# Reading the broadening from a decimation run

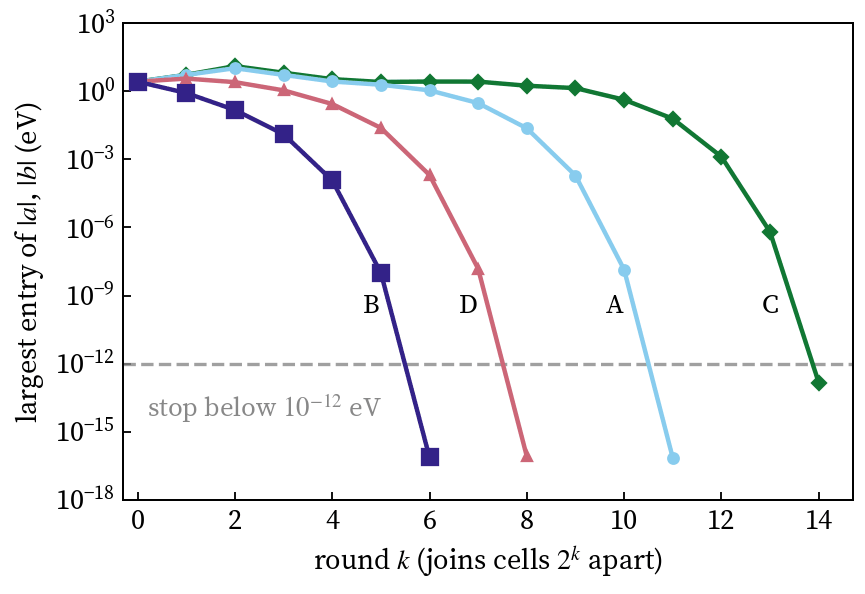

Sancho-Rubio decimation finds the surface Green function of a semi-infinite lead by eliminating every other cell in each round. The matrices $a$ and $b$ hold the remaining coupling, which after round $k$ joins cells $2^k$ apart. Here the lead is a tight-binding model, a square-lattice strip three rows wide. Curves A, C and D share one energy inside the bands, $E=-0.22$ eV, and differ only in the broadening $\eta$ in $z=E+i\eta$. The last segment of a curve is enough to recover its $\eta$.

**Reading.** Take the last two light blue markers (A). They lie near $10^{-7.9}$ eV at $k=10$ and $10^{-16.2}$ eV at $k=11$, a drop of 8.3 decades. With each marker read to about 0.2 decade, the drop is uncertain by 0.3.

**Decay length.** Late in the run only the slowest-decaying mode survives, and the coupling falls as $e^{-\kappa N}$ with the distance $N=2^k$ in cells. The last round adds $2^{11}-2^{10}=1024$ cells, so

$$\kappa=\frac{8.3\times 2.303}{1024}=0.0187 \text{ per cell}.$$

The amplitude therefore decays over $1/\kappa = 54\pm2$ cells.

**Broadening.** Inside a band, only $\eta$ damps the waves: $\kappa\approx\eta/v$, with $v$ the group velocity in eV per cell. The slowest-decaying mode is the fastest one. Its subband is centred 0.69 eV from $E$, and the hopping along the strip is 2.7 eV, so

$$v=\sqrt{(2\times2.7)^2-0.69^2}=5.36\text{ eV per cell},$$

$$\eta\approx\kappa v=0.100\pm0.004\text{ eV}.$$

The unknown prefactor of the exponential cancels in the ratio of the two markers, which is why a rough reading gives $\eta to 4 %.

**What the settings do.** The coupling depends on $\eta$ mainly through the product $\eta\,2^k$, so doubling $\eta$ moves the final plunge one round to the left. Count the rounds $n$ from the last salmon marker (D) to the last light blue one: these two markers are at nearly the same height, and D's broadening is about $0.1\times2^n$ eV.

The tolerance matters far less. Slide the dashed line up or down between the two light blue markers used above: across those eight decades, run A stops at the same round.

Curve B needs a different conversion. Its energy lies outside the bands, where waves decay even without broadening. The last segment still gives $\kappa$, but that $\kappa$ now measures mainly how far the energy is from the band edge.

Time and hardware: the run behind this needed 0.09 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
